Dear colleague,

A geminal tied to zero-field orbitals biases a computed polarisability, and letting it follow the single excitations reduces the bias without a new parameter. I derive this for a model of the LiH valence pair, in atomic units.

**The ansatz**

Let $i,j$ be occupied and $a$ virtual spin orbitals of the reference $|0\rangle$, and $|pq\rangle$ antisymmetrised pairs. The s- and p-wave cusp conditions require relative slopes in $r_{12}$ of $\tfrac12$ for singlets and $\tfrac14$ for triplets. With $P_{12}$ exchanging positions, the SP ansatz builds both into

$$G=Q_{12}f_{12}\left(\tfrac38+\tfrac18P_{12}\right),\qquad f_{12}=-e^{-\gamma r_{12}}/\gamma .$$

Here $Q_{12}=(1-O_1)(1-O_2)(1-V_1V_2)$, where $O$ and $V$ project on the occupied and virtual orbitals of the basis. The fixed generator

$$R=\sum_{\mu<\nu}\sum_{p<q}\langle\mu\nu|G|pq\rangle\,c_\mu^\dagger c_\nu^\dagger c_qc_p$$

runs over a complete set of unoccupied $\mu,\nu$, and over occupied–occupied pairs $pq$ (the part $R_0$) and occupied–virtual ones.

With $T_1=\sum t_{ia}c_a^\dagger c_i$, the operator $e^{T_1}$ turns $i$ into $i+\sum_a t_{ia}a$. Since $[c_a,T_1]=\sum_i t_{ia}c_i$ and the other factors in $R$ commute with $T_1$, the double commutator vanishes:

$$Re^{T_1}|0\rangle=e^{T_1}\left(R_0+[R,T_1]\right)|0\rangle .$$

Adding $[R,T_1]$ to the SP cluster operator $T_1+T_2+R_0$, with $T_2$ the ordinary doubles, therefore imposes the cusp on the rotated pairs through first order in $t$. In this extended ansatz (XSP), a response vector or excited state with singles $r_{ia}$ acquires in pair $ij$ the geminal

$$Q_{12}f_{12}\left(\tfrac38+\tfrac18P_{12}\right)\sum_a\left(r_{ia}|aj\rangle+r_{ja}|ia\rangle\right).$$

Its coefficients are the singles themselves, so the response eigenproblem keeps its dimension and gains no geminal poles.

**Model and dimensionless groups**

Two singlet-paired electrons move in the potential $r^2/(2\ell^4)-Fz$. The static field $F$ shifts both by $F\ell^4$, leaves their repulsion unchanged and lowers the energy by $F^2\ell^4$, so $\alpha=2\ell^4$. The basis holds plane waves up to wave number $k_c$. Four groups remain: the width in bohr, $\ell/a_0$, and

$$\kappa=k_c\ell,\qquad x=\gamma/k_c,\qquad \lambda=F\ell^3/\sqrt2 .$$

I work to second order in the repulsion and take $\kappa\gg1$. The singles turn the normalised orbital $\phi\propto e^{-r^2/2\ell^2}$ into $g\phi$, with $g=\exp(\sqrt2\lambda z/\ell-\lambda^2/2)$. The normalised pair then has the coalescence amplitude $w=g^2\phi^2e^{-\lambda^2}$. The geminal carries instead $u=\phi^2e^{-\lambda^2}$ in SP and $u=(2g-1)\phi^2e^{-\lambda^2}$ in XSP.

As further premises, $Q_{12}$ selects relative wave numbers $k>k_c$, where the correlation function $\chi$ is governed by the kinetic energy $k^2$ and the Coulomb source $4\pi w/k^2$. The Hylleraas integrand $k^2\chi^2+8\pi w\chi/k^2$ is least at $\chi=-4\pi w/k^4$, whereas the geminal supplies $-4\pi u/(k^2+\gamma^2)^2$. Integrating the excess over $d^3k/(2\pi)^3$ and the pair centre $X$ gives the energy error

$$D=8\int d^3X\int_{k_c}^\infty\frac{(w-su)^2}{k^4}\,dk,\qquad s=\frac{k^4}{(k^2+\gamma^2)^2}.$$

Without a geminal it equals $E_c=8/[3(2\pi)^{3/2}\kappa^3]$ at every field.

Put $v=k_c/k$, so that $s=(1+x^2v^2)^{-2}$, and define $\sigma_1=3\int_0^1v^2s\,dv$ and $\sigma_2=3\int_0^1v^2s^2\,dv$. The average of $g^n$ with weight $\phi^4$ is $e^{n(n-2)\lambda^2/4}$, whence

$$D_{\rm SP}/E_c=1-(2\sigma_1-\sigma_2)e^{-2\lambda^2},$$

$$D_{\rm XSP}/E_c=1-\left[2\sigma_1\left(2\exp(3\lambda^2/4)-1\right)-\sigma_2\left(5-4\exp(-\lambda^2/4)\right)\right]e^{-2\lambda^2}.$$

The polarisability error, $\delta\alpha=-\partial^2D/\partial F^2$ at $F=0$, is

$$\frac{\delta\alpha_{\rm SP}}{\alpha}=-E_c\ell^2(2\sigma_1-\sigma_2),\qquad\frac{\delta\alpha_{\rm XSP}}{\alpha}=-\tfrac12E_c\ell^2(\sigma_1-\sigma_2).$$

At fixed $x$ both scale as $(\ell/a_0)^2\kappa^{-3}$. Because $0<\sigma_2<\sigma_1$, both are negative, and their ratio $\rho=(\sigma_1-\sigma_2)/(4\sigma_1-2\sigma_2)$ lies below $\tfrac14$. For $u=0$ or $u=w$ the error $D$ is independent of the field, so in this model the whole bias comes from the geminal lagging behind the pair.

**Geminal range and basis size**

For $x\ll1$, expanding $s$ gives

$$2\sigma_1-\sigma_2=1-\tfrac{12}{7}x^4+\dots,\qquad\rho=\tfrac35x^2-\tfrac32x^4+\dots$$

At fixed $\gamma$ the model's SP bias thus falls as $k_c^{-3}$ and its XSP bias as $k_c^{-5}$. A freely varied geminal amplitude would here add a root of uncoupled energy $\int_{k_c}^\infty k^{-4}dk\big/\int_{k_c}^\infty k^{-6}dk=5k_c^2/3$, a spurious pole set by the basis.

For $x\gg1$, substituting $p=xv$ gives $\sigma_1\simeq3\pi/(4x^3)-3/x^4$ and $\sigma_2\simeq3\pi/(32x^3)$, so

$$2\sigma_1-\sigma_2=\frac{45\pi}{32x^3}-\frac{6}{x^4}+\dots,\qquad\rho=\frac7{30}-\frac{16}{225\pi x}+\dots$$

To leading order both biases are now independent of $k_c$ and scale as $\gamma^{-3}$. The leading asymptotes of $\rho$ cross at $x=\sqrt{7/18}$ = 0.624.

**Field strength**

For $x\to0$ we have $\sigma_1=\sigma_2=1$, and weak fields give

$$D_{\rm SP}/E_c=2\lambda^2-2\lambda^4+\dots,\qquad D_{\rm XSP}/E_c=\tfrac34\lambda^4-\tfrac7{16}\lambda^6+\dots$$

In this limit the XSP error first enters the second hyperpolarisability. For $\lambda\gg1$ the two ratios tend to one, as $1-e^{-2\lambda^2}$ and $1-4\exp(-5\lambda^2/4)$, and the geminal's energy gain is lost. Half of it is lost at $\lambda$ = 0.589 in SP and 1.12 in XSP.

**Numbers for the LiH model**

I assume $\ell$ = 2 bohr and $\gamma$ = 1 bohr⁻¹, so the following values are the model's. The polarisability is 32 a.u., a polarisability volume of 4.74 Å³. For $k_c\gg\gamma$ (the limit $x\to0$) the two half-loss fields are 53.5 V/nm (SP) and 102 V/nm (XSP). The crossover in $\rho$ lies at $k_c$ = 1.60 bohr⁻¹.

| $k_c$ (bohr⁻¹) | $\delta\alpha_{\rm SP}$ (a.u.) | $\delta\alpha_{\rm XSP}$ (a.u.) | $\rho$ |
|---|---|---|---|
| 2 | −0.317 | −0.0292 | 0.0920 |
| 4 | −0.0421 | −0.00136 | 0.0324 |
| 8 | −0.00529 | −4.77 × 10⁻⁵ | 0.00902 |

If you want the bias held to 0.01 % of $\alpha$, the model requires $k_c$ = 9.46 bohr⁻¹ with SP and 3.33 bohr⁻¹ with XSP. Since the number of plane waves in a fixed volume grows as $k_c^3$, the extension meets your tolerance with a basis 23 times smaller than SP needs.

Compared with SP, XSP has the smaller bias at every cutoff shown, and the gap widens as the basis grows. The plot gives $|\delta\alpha|/\alpha$ against $k_c$ on logarithmic axes for $\ell$ = 2 bohr and $\gamma$ = 1 bohr⁻¹, where the SP curve falls nearly as $k_c^{-3}$ and the XSP curve steepens towards $k_c^{-5}$. The vertical lines mark the cutoffs at which the two curves reach your tolerance of 0.01 %.

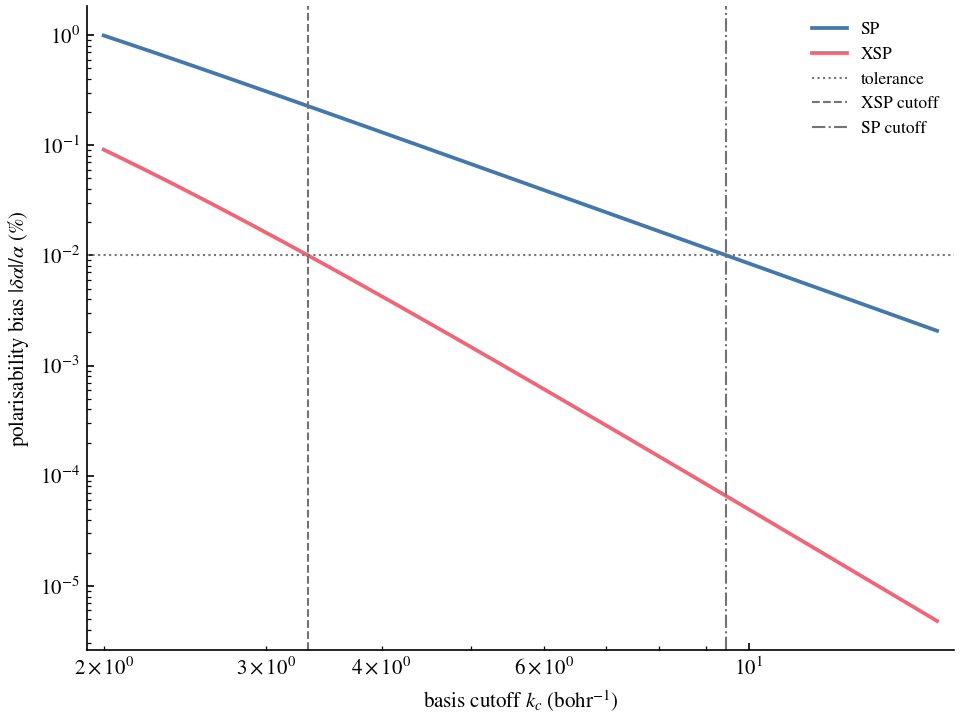

